An oxidized molecule near a metal electrode takes up one electron, which can come from level A, B or C of the metal. The bars show each route's free-energy cost in a Marcus model with reorganization energy $\lambda=0.8$ eV at 300 K. A more positive potential $\eta$ lowers the metal's electrons relative to the molecule, with the whole potential change falling between the two. From the bars alone, name the cheapest level at each potential and say why it wins.

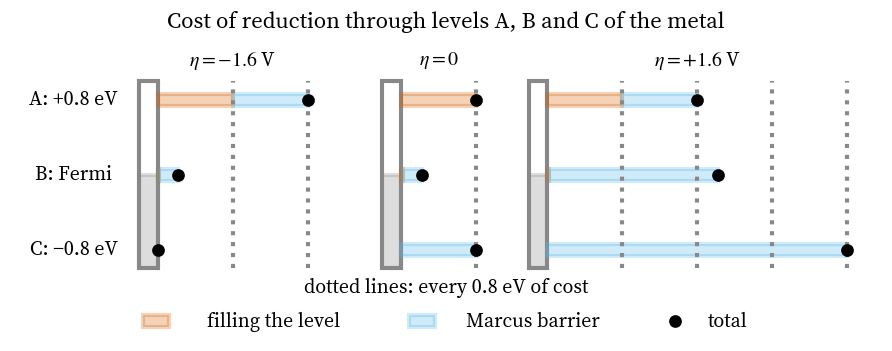

**Line of reasoning.** The black dot nearest the metal marks the winner: C, then B, then A from left to right.

On the right, compare the colours in rows A and B. Going from B up to A shortens the blue part by about 1¼ spacings, or 1.0 eV. Filling A costs one orange spacing, 0.8 eV. The normally empty level therefore wins by about 0.2 eV.

In the middle, B wins: compared with it, A saves little blue but adds much orange; C saves almost no orange but adds much blue.

On the left, C wins although its electrons start lowest. Its reaction free energy is $-1.6+0.8=-0.8$ eV, exactly $-\lambda$, where the Marcus barrier vanishes. Electrons from B and A release more energy than that, and their blue bars grow with the excess: this is the inverted region.